# Magnetic field error of a Doppler thermometer

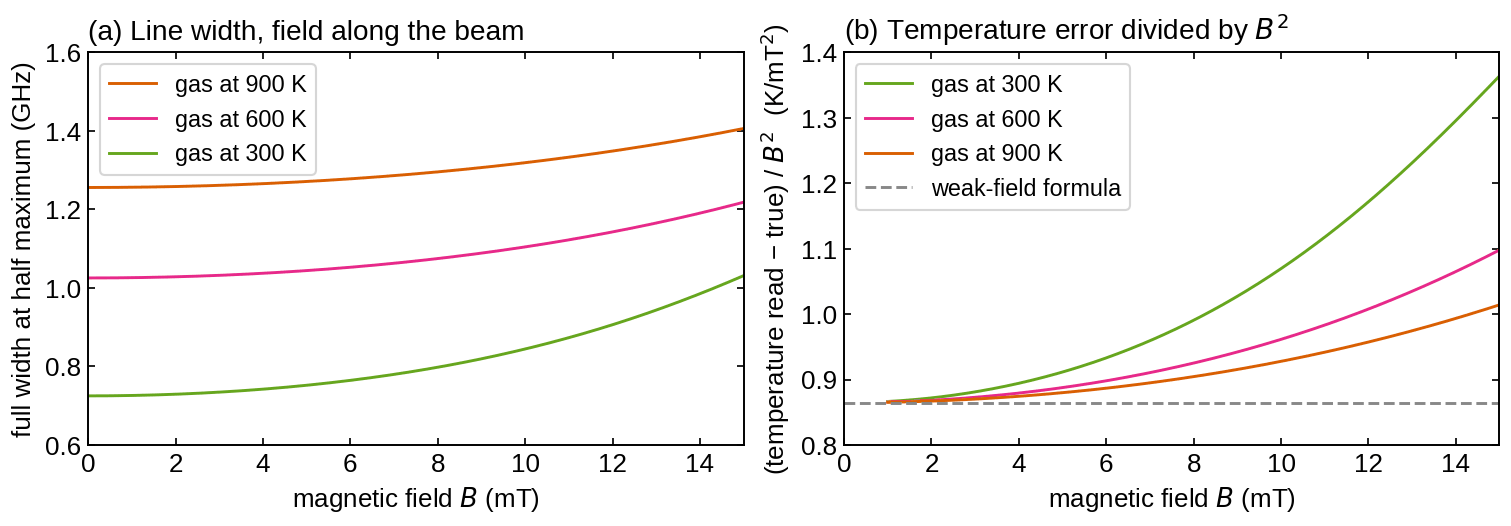

**Claim:** "In a weak magnetic field, the temperature reading of a hot gas is wrong by fewer kelvins than that of a cold gas, because its line is already broad."

**The part that refutes it:** the left end of panel (b), where the three curves run together.

The line is the 811.5 nm absorption of metastable argon. Its width is calculated by summing the Zeeman components, each with a thermal Gaussian profile, and is then converted to a temperature as if there were no field. The model takes the field along the beam, linearly polarised light, an optically thin gas and equally populated lower magnetic states.

Panel (a) shows what makes the claim plausible: the green line width climbs more steeply than the orange one. But a thermometer uses the width squared. Without a field, the Gaussian has variance

$$\sigma^2=\frac{kT}{m\lambda^2},$$

where $m$ is the atomic mass and $\lambda$ the wavelength. A weak field adds the mean square Zeeman shift $\langle a^2\rangle$ to this variance. The temperature error is therefore

$$\Delta T=\frac{m\lambda^2}{k}\langle a^2\rangle\propto B^2,$$

and the gas temperature has dropped out. A hot line gains less width, by a factor $1/\sqrt T$, but each added megahertz is worth more kelvins, by a factor $\sqrt T$. The common height at the left of panel (b) is the price in kelvins of the first millitesla, for all three gases.

**Where the claim recovers:** further right the curves fan out, and the cold gas does have the larger error. The Zeeman shifts are no longer small beside $\sigma$, so the line is no longer just a wider Gaussian.

The fan has a scaling law of its own. The line's shape depends only on shift divided by $\sigma$, hence on $B/\sqrt T$. The relative error $\Delta T/T$ depends on that ratio alone, and so does

$$\frac{\Delta T}{B^2}=\frac{\Delta T}{T}\left(\frac{\sqrt T}{B}\right)^2.$$

Test it: start on the green curve at 8 mT and move horizontally to the orange curve. Three times the temperature should need $\sqrt3$ times the field, or 13.9 mT. That is where you arrive.

**Use it on a new case.** A gas at 1200 K sits in a field of 12 mT. No curve is drawn for it, but it is four times as hot as the green gas, so its point has the same height as the green curve at half the field. Read that curve at 6 mT and multiply by $12^2$, the square of the *actual* field in mT. You should find an error of about 134 K: the thermometer would report roughly 1330 K.